# Nearest-neighbour cross-talk clusters on a square microcell lattice

## The rule and the claim

I model an avalanche-diode array as a square lattice of microcells with a pitch of 25 µm. Trenches separate the cells, and in this model they enter through one number alone: the trigger probability $p$, assumed to be 0.005. I write $q=1-p$.

The rule of the model has four parts.

1. An event starts with one fired cell, the primary. All other cells are ready and unfired.
2. Fired cells take turns in the order in which they fired. In its turn, a cell makes one attempt on each side neighbour that is still unfired.
3. Each attempt succeeds with probability $p$, independently of all earlier attempts. Diagonal neighbours are not attempted.
4. A fired cell stays fired until the event is over and does not fire a second time.

Let $N$ be the number of fired cells at the end, with the primary included. I want to show that, away from the array edge,

$$P(N=1)=q^4,\qquad P(N=2)=4p\,q^6,\qquad P(N=3)=18\,p^2q^8 .$$

"Away from the edge" has a definite meaning here. A cluster of $n$ cells reaches at most $n-1$ steps from the primary, and the neighbours that its cells attempt lie at most $n$ steps away. So the formula for $P(N=n)$ needs $n$ further rows or columns of cells on each side of the primary. All three formulas hold together if there are three. The centre of the primary is then at least $3\tfrac12$ pitches from the outer border of the array, which is 87.5 µm at this pitch.

## Route 1: open links and placed shapes

### From attempts to links

My first route removes time from the problem. Between each pair of side neighbours I draw a link. Before the event I toss a coin for each link and call the link open with probability $p$ and closed with probability $q$, all links independent. When a fired cell attempts an unfired neighbour, I let the coin of their link decide.

This is a legitimate way to run the rule if no coin is used twice. Take a link between cells $A$ and $B$, and let $A$ be the first of the two to make an attempt across it. There are two cases.

- The attempt succeeds. Both cells are now fired, and no further attempt crosses the link.
- The attempt fails. If $B$ fires later through another neighbour, then $A$ is already fired when $B$ takes its turn, so $B$ does not attempt $A$.

Each coin is therefore read at most once, and each attempt has a fresh coin with success probability $p$, as the rule demands.

Next I show that the final fired set is the set of cells joined to the primary by open links. Every fired cell was reached through a chain of successful attempts, hence through open links. Conversely, suppose that a cell joined to the primary by a path of open links were unfired at the end. Walking along that path from the primary, I would meet a first unfired cell. Its predecessor on the path is fired and has had its turn. At that turn the cell was unfired, so it was attempted, and the open link made it fire. That is a contradiction.

### The probability of one given set

Let $S$ be a connected set of $s$ cells that contains the primary. Let $b$ be the number of links with both ends in $S$, and $w$ the number with one end in $S$. Each cell has four links. Summing over the cells of $S$ counts inner links twice and outgoing links once:

$$4s = 2b + w .$$

The fired set equals $S$ if two independent things happen: all $w$ outgoing links are closed, and the open links among the $b$ inner ones connect $S$.

For $s\le 3$ the inner links form no closed loop. A loop of two links would need a double link, which the lattice lacks. A loop of three links would need three cells that are all side neighbours of each other. If I colour the lattice like a chessboard, side neighbours have opposite colours, and three cells cannot have pairwise opposite colours when there are two colours. So $S$ with its inner links is a connected graph without loops, which has $b=s-1$ links. Removing any one of them would disconnect it, so all of them must be open. With

$$w = 4s-2(s-1) = 2s+2$$

I get

$$P(\text{fired set}=S)=p^{\,s-1}q^{\,2s+2},\qquad s\le 3 .$$

The value depends on the number of cells and not on the shape. For three cells this deserves a closer look, because the bent shape has an inner corner. The unfired cell in that corner touches two fired cells. The bent cluster has seven different unfired neighbours but eight outgoing links, since the corner cell has to escape twice. A count of neighbouring cells in place of links would give $q^7$ for the bent shape, which contradicts the rule.

### Counting the placements

What remains is the number $m_s$ of connected sets of $s$ cells that contain the primary.

- For $s=1$ there is the primary itself, so $m_1=1$.
- For $s=2$ the partner is one of four side neighbours, so $m_2=4$.
- For $s=3$ there are two orientations of the straight shape and four of the bent shape. In each of these six, the primary can be any of the three cells. Different choices give different sets, so $m_3=6\times 3=18$.

The sets exclude each other as final outcomes, so their probabilities add:

$$P(N=s)=m_s\,p^{\,s-1}q^{\,2s+2},\qquad s=1,2,3 .$$

Inserting $m_1$, $m_2$ and $m_3$ gives the three formulas of the claim.

## Route 2: turns and a family tree

### Counting successes turn by turn

My second route keeps the time order and uses neither links nor shapes. Let $Z_k$ be the number of cells fired by the $k$-th cell in its turn. The event ends when every fired cell has had its turn, so $N$ is the smallest $n$ for which

$$1+Z_1+Z_2+\dots+Z_n = n .$$

To find the law of the $Z_k$ I need the number of unfired neighbours that a cell finds at its turn. The primary finds four. Let $v$ be a later cell, triggered by the cell $u$, and suppose that at most three cells have fired when the turn of $v$ begins. I claim that $v$ finds exactly three unfired neighbours.

The cell $u$ is a fired neighbour of $v$. If there is a third fired cell $t$, it was not triggered by $v$, which has made no attempt yet. So either $u$ triggered $t$, or $t$ triggered $u$. In both cases $t$ is a side neighbour of $u$. Two side neighbours of the same cell lie an even number of steps apart, so $t$ is not a side neighbour of $v$. Hence $u$ is the one fired neighbour of $v$, and three neighbours are unfired.

The attempts in one turn go to different cells, so they do not interfere. As long as the total has not exceeded three, $Z_1$ is binomial with four trials, and each later $Z_k$ is binomial with three trials, whatever the earlier history was.

### Replacing the lattice by a tree

Now consider an auxiliary family tree. Its root has a binomial number of children with four trials, every other member has a binomial number with three trials, all with success probability $p$ and all independent. I process its members in the same order as the cells.

A history that ends with $N=n\le 3$ never has more than three fired members. At each turn along it, lattice and tree assign the same binomial factor. The probability of the history is the product of these factors, so it is the same in both. Summing over histories shows that $P(N=n)$ on the lattice equals its value on the tree for $n=1,2,3$.

### Solving the tree

On the tree I can use a generating function. Let $T(x)$ be the sum of $x^m$ times the probability that a member other than the root has a line of $m$ members, itself included. The member contributes a factor $x$. Each of its three trials contributes $q$ if it fails and $p\,T$ if it succeeds, because a child starts an independent line of the same kind. Therefore

$$T = x\,(q+pT)^3,\qquad G = x\,(q+pT)^4,$$

where $G(x)=\sum_n P(N=n)\,x^n$ belongs to the root with its four trials.

I solve by powers of $x$. The lowest order is $T=q^3x+\dots$. Inserting it on the right-hand side gives

$$T = x\left(q^3+3pq^2\,T+\dots\right)=q^3x+3p\,q^5x^2+\dots$$

The equation for $G$ expands to

$$G = x\left(q^4+4pq^3\,T+6p^2q^2\,T^2+\dots\right).$$

With the two terms of $T$, and with $T^2=q^6x^2+\dots$, this becomes

$$G = q^4x+4p\,q^6x^2+\left(12\,p^2q^8+6\,p^2q^8\right)x^3+\dots$$

The coefficients of $x$, $x^2$ and $x^3$ are the claimed probabilities. The split of the last one has a meaning. The 12 belongs to chains in which the primary triggers one cell and that cell triggers another. The 6 belongs to events in which the primary triggers two cells itself. In the count of Route 1, these are the sets with the primary at an end and in the middle.

## The array at the assumed trigger probability

For a primary with the required margin, the model gives these values at $p=$ 0.005.

| Fired cells | Formula | Probability |
|---|---|---|
| 1 | $q^4$ | 0.9801 |
| 2 | $4p\,q^6$ | 0.01941 |
| 3 | $18\,p^2q^8$ | 4.323 × 10⁻⁴ |
| 4 or more | remainder to 1 | 1.07 × 10⁻⁵ |

The probability that the primary is accompanied by at least one further cell is $1-q^4$, which is 0.01985.

The remainder also checks the coefficients. Four fired cells need at least three successful attempts, so $P(N\ge4)$ must start at order $p^3$. To second order,

$$q^4 = 1-4p+6p^2+\dots,\qquad 4pq^6=4p-24p^2+\dots,\qquad 18p^2q^8=18p^2+\dots$$

The terms in $p$ cancel, and so do those in $p^2$, since $6-24+18=0$. The sum is 1 up to order $p^3$, as required.

The cancellation of the terms in $p$ and $p^2$ leaves a remainder of order $p^3$, which the figure shows together with the three probabilities of the claim as functions of $p$, for a primary with the required margin. On the logarithmic axes, the curves for two, three, and four or more fired cells rise ever more steeply at small $p$. Towards the right edge the remainder overtakes all three, so clusters of four or more cells are then the most likely of the four outcomes.

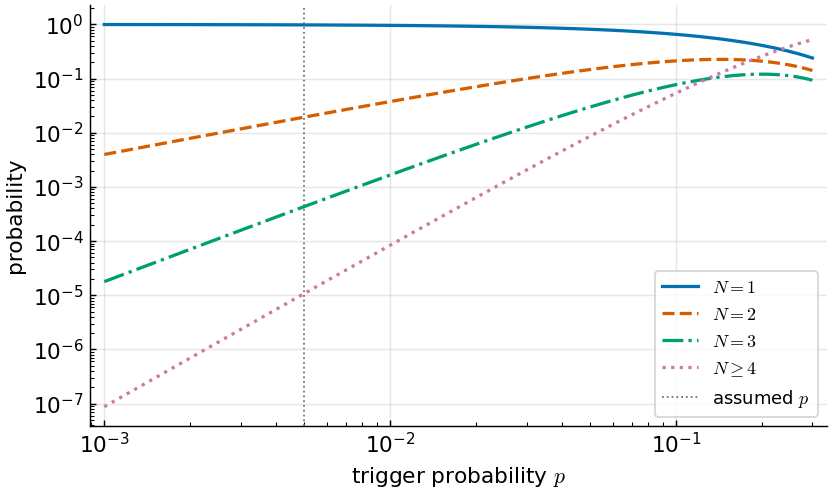

I can also form a combination from which $p$ drops out:

$$\frac{P(N=1)\,P(N=3)}{P(N=2)^2}=\frac{18\,p^2q^{12}}{16\,p^2q^{12}}=\frac98 .$$

It tests the rule without a fitted parameter, provided that each event has one primary and that the primary keeps its margin. If the true probabilities give another value, at least one premise of the model is not met.

The value carries information about the geometry. For a single row of cells, a cluster of $n$ cells is a run with $n-1$ open links and two closed ones, and the primary can hold any of $n$ positions. Then $P(N=n)=n\,p^{n-1}q^2$, and the same combination equals $3/4$.

## What each route assumes

Both routes use the four parts of the rule: one primary, side neighbours alone, independent attempts with a common $p$, and no second firing. Both need the margin of three rows or columns for the full set of formulas. The pitch fixes the length of that margin and does not enter the probabilities.

**Route 1** lets one coin serve a link in both directions. The rule permits this, because each coin is read at most once and the trigger probability is the same from $A$ to $B$ as from $B$ to $A$. The route does not depend on the order of turns, because the set of cells joined by open links is fixed before the event starts. The shape-independent formula further needs sets without loops, which I proved for up to three cells.

**Route 2** assumes an order of turns and follows it. It does not need to know which cells have fired, but it needs the number of unfired neighbours to be fixed at each turn. I proved that for up to three fired cells.

The fourth cell shows where this last premise ends. Four cells can form a square block, whose inner links close a loop. In Route 1, I treat the block separately. There are 18 orientations of the other four-cell shapes, each with three inner and ten outgoing links, and four positions for the primary in each. The block has four inner and eight outgoing links. It is connected if all four inner links are open or if exactly one is closed. So the lattice gives

$$P(N=4)=72\,p^3q^{10}+4\left(4p^3q+p^4\right)q^8 .$$

For the tree of Route 2, the next order is $T=\dots+12\,p^2q^7x^3$, and the coefficient of $x^4$ in $G$ is

$$(48+36+4)\,p^3q^{10}=88\,p^3q^{10}.$$

The difference, lattice minus tree, is

$$4p^4q^8\,(1+4q),$$

which is positive for $0<p<1$. At the assumed $p$ it amounts to a fraction 0.00114 of the lattice value. The tree can thus replace the lattice for $P(N=1)$, $P(N=2)$ and $P(N=3)$, but not for $P(N=4)$. The link picture of Route 1 remains valid there, with the loop counted as above.